\section*{Question: why is the axial minimum yield $\pi N d\,u_2^2$?}

I send a parallel beam of 2 MeV He ions along $\langle 110\rangle$ of an aluminium crystal at 300 K and want the backscattering yield from the bulk, relative to a randomly oriented crystal. My estimate is this: an ion that enters within $u_2$ of an atomic row hits a nucleus, any other ion misses. With $N$ atoms per volume and spacing $d$ along the row, each row owns the area $1/(Nd)$, so the yield is $\pi N d\,u_2^2$.

But the nuclei have a Gaussian spread, not a sharp disc, and the ions move sideways after they enter. Does the prefactor survive? Is $u_2^2$ the mean square displacement along one axis or two? And where did the ion energy go?

\section*{Answer}

The prefactor survives to leading order, $u_2^2$ belongs to both transverse axes together, and the energy cancels. The five problems below show this, each with its solution.

\textbf{Premises.} The rows act through a static potential $U(r)$ that falls strictly with the distance $r$ from the nearest row. The cell of each row is replaced by a circle of equal area,
\begin{equation}
\pi r_0^2=\frac{1}{Nd}.
\end{equation}
The transverse energy $E_\perp=p_\perp^2/2m+U(r)$ of each ion of mass $m$ is conserved, which excludes dechannelling. The depth is such that each ion has reached statistical equilibrium: it is spread evenly over the transverse phase space of its $E_\perp$. This excludes the surface peak. All ions share one axial speed, and the nuclear displacements are independent of the ion positions.

\subsection*{Problem 1: where is an ion of given transverse energy?}

Find its equilibrium density in the transverse plane.

\textbf{Solution.} At a point with $U(r)<E_\perp$, the momenta with transverse energy below $E_\perp$ fill a disc of area $2\pi m\,(E_\perp-U)$. The weight of the energy shell is the derivative with respect to $E_\perp$:
\begin{equation}
\frac{\partial}{\partial E_\perp}\,2\pi m\,\bigl(E_\perp-U(r)\bigr)=2\pi m .
\end{equation}
It does not depend on $r$. The density is therefore constant where $U(r)<E_\perp$, and zero where $U(r)>E_\perp$.

\subsection*{Problem 2: what is the ion density near a row?}

The beam enters parallel to the rows and evenly over the cell. Find the equilibrium density $F(r)$, in units of the density of an even beam.

\textbf{Solution.} An ion that enters at $r'$ has $p_\perp=0$, so $E_\perp=U(r')$. Since $U$ falls with $r$, the ion can reach $r'<r<r_0$, an area $\pi(r_0^2-r'^2)$. By Problem 1 its relative density there is $r_0^2/(r_0^2-r'^2)$. The fraction of ions that enter between $r'$ and $r'+dr'$ is $2r'dr'/r_0^2$, and those with $r'<r$ contribute at $r$:
\begin{equation}
F(r)=\int_0^r\frac{2r'\,dr'}{r_0^2-r'^2}=-\ln\!\left(1-\frac{r^2}{r_0^2}\right).
\end{equation}
With $x=r^2/r_0^2$, the mean of $F$ over the cell is $-\int_0^1\ln(1-x)\,dx=1$, so no ions are lost.

The condition $U(r)<U(r')$ became $r>r'$. Neither the ion energy nor the shape of $U$ is left in $F$.

\subsection*{Problem 3: what yield do vibrating nuclei give?}

Let each transverse Cartesian displacement be Gaussian with variance $u_1^2$, and let $u_2^2=2u_1^2$. Find the yield $\chi_{\min}$ relative to an even ion density, and expand it for small
\begin{equation}
\varepsilon=\frac{u_2^2}{r_0^2}=\pi N d\,u_2^2 .
\end{equation}

\textbf{Solution.} The nuclei have the transverse density
\begin{equation}
P(r)=\frac{1}{\pi u_2^2}\,e^{-r^2/u_2^2},\qquad \int_0^\infty r^2P(r)\,2\pi r\,dr=u_2^2 .
\end{equation}
The model leaves out displacements beyond $r_0$, whose probability is $e^{-1/\varepsilon}$. The yield is the mean of $F$ over the nuclear positions:
\begin{equation}
\chi_{\min}=-\frac1\varepsilon\int_0^1\ln(1-x)\,e^{-x/\varepsilon}\,dx .
\end{equation}
Integrate by parts, with $e^{-1/\varepsilon}-e^{-x/\varepsilon}$ as the antiderivative of $e^{-x/\varepsilon}/\varepsilon$. The boundary terms vanish, and
\begin{equation}
\chi_{\min}=\int_0^1\frac{e^{-x/\varepsilon}-e^{-1/\varepsilon}}{1-x}\,dx .
\end{equation}
Now set $t=(1-x)/\varepsilon$ and $z=1/\varepsilon$:
\begin{equation}
\chi_{\min}=e^{-z}G(z),\qquad G(z)=\int_0^z\frac{e^t-1}{t}\,dt .
\label{eq:closed}
\end{equation}
For small $\varepsilon$, $z$ is large. Write $\chi_{\min}/\varepsilon=G(z)/(e^z/z)$. The denominator grows without bound, so l'H\^opital's rule gives
\begin{equation}
\lim_{\varepsilon\to0}\frac{\chi_{\min}}{\varepsilon}
=\lim_{z\to\infty}\frac{(e^z-1)/z}{e^z/z-e^z/z^2}
=\lim_{z\to\infty}\frac{1-e^{-z}}{1-1/z}=1 .
\end{equation}
The same rule applied to the remainder gives
\begin{equation}
\lim_{\varepsilon\to0}\frac{\chi_{\min}-\varepsilon}{\varepsilon^2}
=\lim_{z\to\infty}\frac{G(z)-e^z/z}{e^z/z^2}
=\lim_{z\to\infty}\frac{1-z\,e^{-z}}{1-2/z}=1 .
\end{equation}
Hence
\begin{equation}
\boxed{\;\chi_{\min}=\pi N d\,u_2^2+\bigl(\pi N d\,u_2^2\bigr)^2+o(\varepsilon^2)\;}
\label{eq:result}
\end{equation}

This also explains your disc estimate. Near a row $F\simeq r^2/r_0^2$, so the leading yield needs the mean of $r^2$ and no other detail of the Gaussian. That mean is $u_2^2$, the sum over both transverse axes. Putting $u_1^2$ in its place would halve the leading yield.

$\varepsilon$ is the only parameter on which $\chi_{\min}$ depends, and the plot compares the closed form \eqref{eq:closed} with the leading term $\varepsilon$ and with $\varepsilon+\varepsilon^2$. The three curves merge at small $\varepsilon$. As $\varepsilon$ grows, both approximations fall below the closed form, the leading term by more.

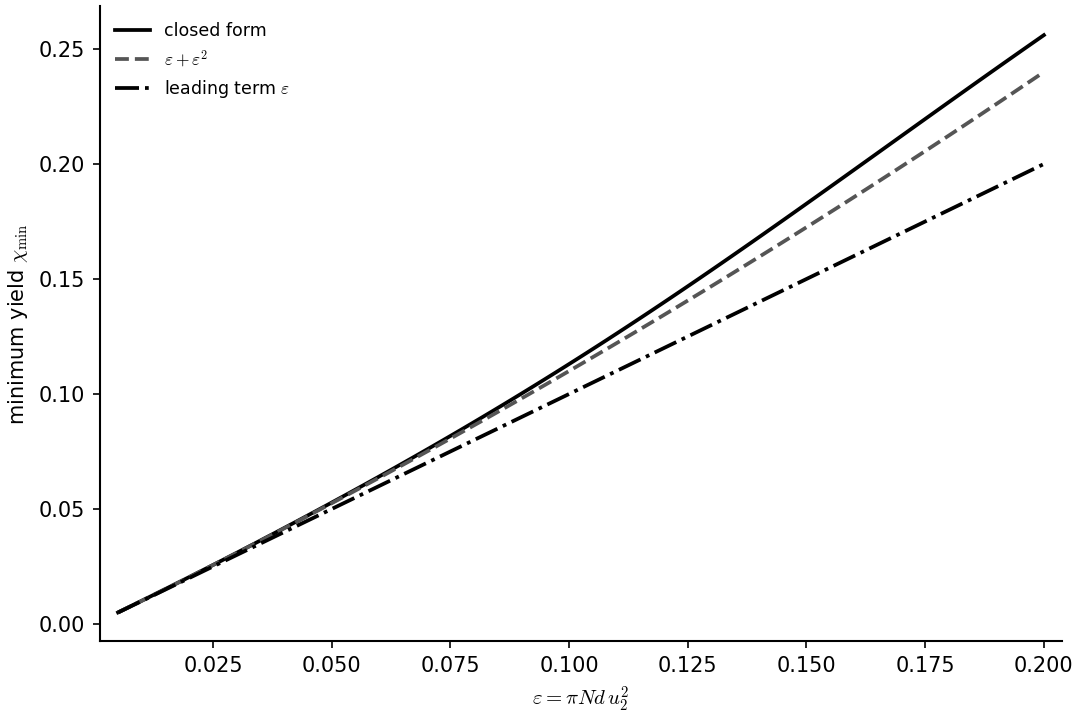

\subsection*{Problem 4: how large is the displacement?}

Find $u_1^2$ for atoms of mass $M$ in a harmonic cubic crystal with a Debye spectrum of Debye temperature $\Theta$.

\textbf{Solution.} A mode of angular frequency $\omega$ in thermal equilibrium has the mean square amplitude
\begin{equation}
\langle q^2\rangle=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
In a cubic crystal the three Cartesian directions share the total displacement equally, so $u_1^2$ is the mean of $\langle q^2\rangle$ over all modes. The normalised Debye spectrum is $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$. With $s=\omega/\omega_D$,
\begin{equation}
u_1^2=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1 s\,\coth\frac{s\,\Theta}{2T}\,ds .
\end{equation}
Insert $\coth(y/2)=1+2/(e^y-1)$ and set $y=s\,\Theta/T$:
\begin{equation}
u_1^2=\frac{3\hbar^2}{Mk_B\Theta}\left[\frac14+\left(\frac{T}{\Theta}\right)^2\int_0^{\Theta/T}\frac{y\,dy}{e^y-1}\right].
\label{eq:debye}
\end{equation}
The term $1/4$ is the zero-point motion.

\subsection*{Problem 5: what does this give for your beam?}

Take He ions of 2 MeV along $\langle110\rangle$ of a model fcc aluminium crystal at 300 K. The atomic mass is 26.98 amu and $\Theta=428$ K (compiled value, listed by Wikipedia). The cubic lattice parameter is assumed to be $a=4$ \AA. Find $\chi_{\min}$.

\textbf{Solution.} The shortest lattice vector along $[110]$ is $\tfrac a2(1,1,0)$, and the cubic cell holds four atoms. Therefore
\begin{equation}
d=\frac{a}{\sqrt2},\qquad N=\frac{4}{a^3},\qquad Nd=\frac{2\sqrt2}{a^2},
\end{equation}
and the leading yield becomes
\begin{equation}
\varepsilon=\frac{2\sqrt2\,\pi\,u_2^2}{a^2}.
\end{equation}
All rows along this direction are equivalent, because the fcc lattice has one atom per primitive cell. The numbers follow in order:
\begin{itemize}
\item The row spacing is $d=2.83$ \AA, and the cell radius is $r_0=1.34$ \AA.
\item Equation \eqref{eq:debye} gives $u_1=0.0966$ \AA, hence $u_2=\sqrt2\,u_1=0.137$ \AA.
\item The leading term is $\pi N d\,u_2^2=1.04$\,\%.
\item The closed form \eqref{eq:closed} gives $\chi_{\min}=1.05$\,\%.
\end{itemize}

These are yields of the model crystal, since they rest on the assumed $a$ and on the Debye spectrum. The beam energy of 2 MeV was not needed: under the stated premises it sets neither the area an ion can reach nor the spread of the nuclei.